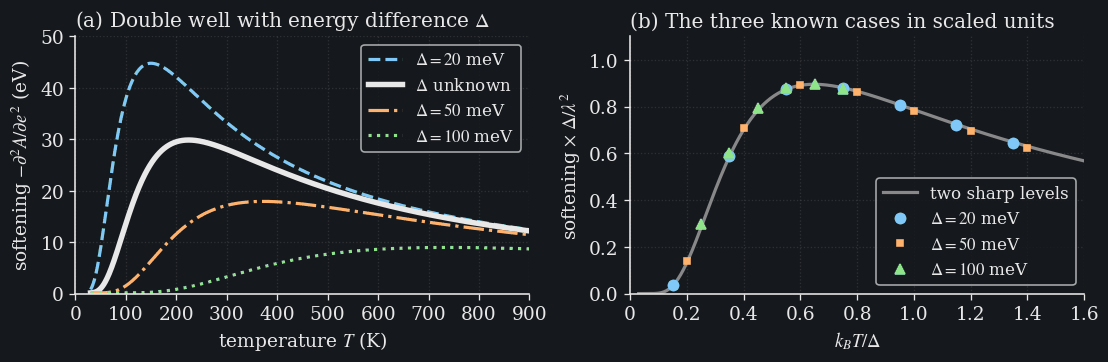

A classical particle sits in a model double well whose right-hand minimum lies higher than the left by an energy $\Delta$. Straining the system by $e$ tilts the wells, raising one and lowering the other. The particle's probability then shifts towards the lowered well, which reduces the stiffness, the curvature of the free energy $A$. Panel (a) shows this softening for three known values of $\Delta$ and one hidden value.

Reading the top of each curve gives:

| curve in (a) | $\Delta$ (meV) | temperature of peak (K) | height of peak (eV) |
|---|---|---|---|
| light blue, dashed | 20 | 150 ± 10 | 45 ± 0.5 |
| orange, dash-dotted | 50 | 370 ± 30 | 18 ± 0.5 |
| green, dotted | 100 | 740 ± 50 | 9 ± 0.5 |
| white, solid | ? | 225 ± 15 | read it yourself |

**Across the rows.** Divide each known peak temperature by its $\Delta$: 7.5, 7.4 and 7.4 K per meV. The peak moves in proportion to $\Delta$, so the white curve has

$$\Delta \approx \frac{225\ \text{K}}{7.4\ \text{K/meV}} \approx 30\ \text{meV},$$

uncertain by about 2 meV, because a rounded top is hard to locate sideways.

Its height is easier to read. For the known curves, height times $\Delta$ is the same each time: $45\ \text{eV}\times 0.020\ \text{eV}=0.90\ \text{eV}^2$, and likewise for the other two. Now take the white peak across to the vertical axis and divide $0.90\ \text{eV}^2$ by what you find there. The result confirms the first estimate and narrows the uncertainty to about 1 meV.

**Why two rules work.** Softening needs both wells to be occupied, so it is frozen out when $k_BT$ is far below $\Delta$. Once both are well populated, further heating weakens the response roughly as $1/T$, since a given tilt matters less against a larger $k_BT$. The peak is where these two trends balance, and $\Delta$ sets the temperature scale for that balance. Panel (b) shows it: measured in units of $\Delta$, the three known cases fall on one curve, the one for two sharp energy levels.

**What each column can tell you.** The vertical axis of (b) also contains $\lambda$, the strength with which strain tilts the wells. All the curves in (a) have $\lambda = 1$ eV. Doubling it would make every peak four times as high and leave its temperature unchanged. The height therefore gives $\Delta$ only if $\lambda$ is known, while the peak temperature gives it either way. With both unknown, one curve would still be enough: get $\Delta$ from the peak's position, then $\lambda$ from its height.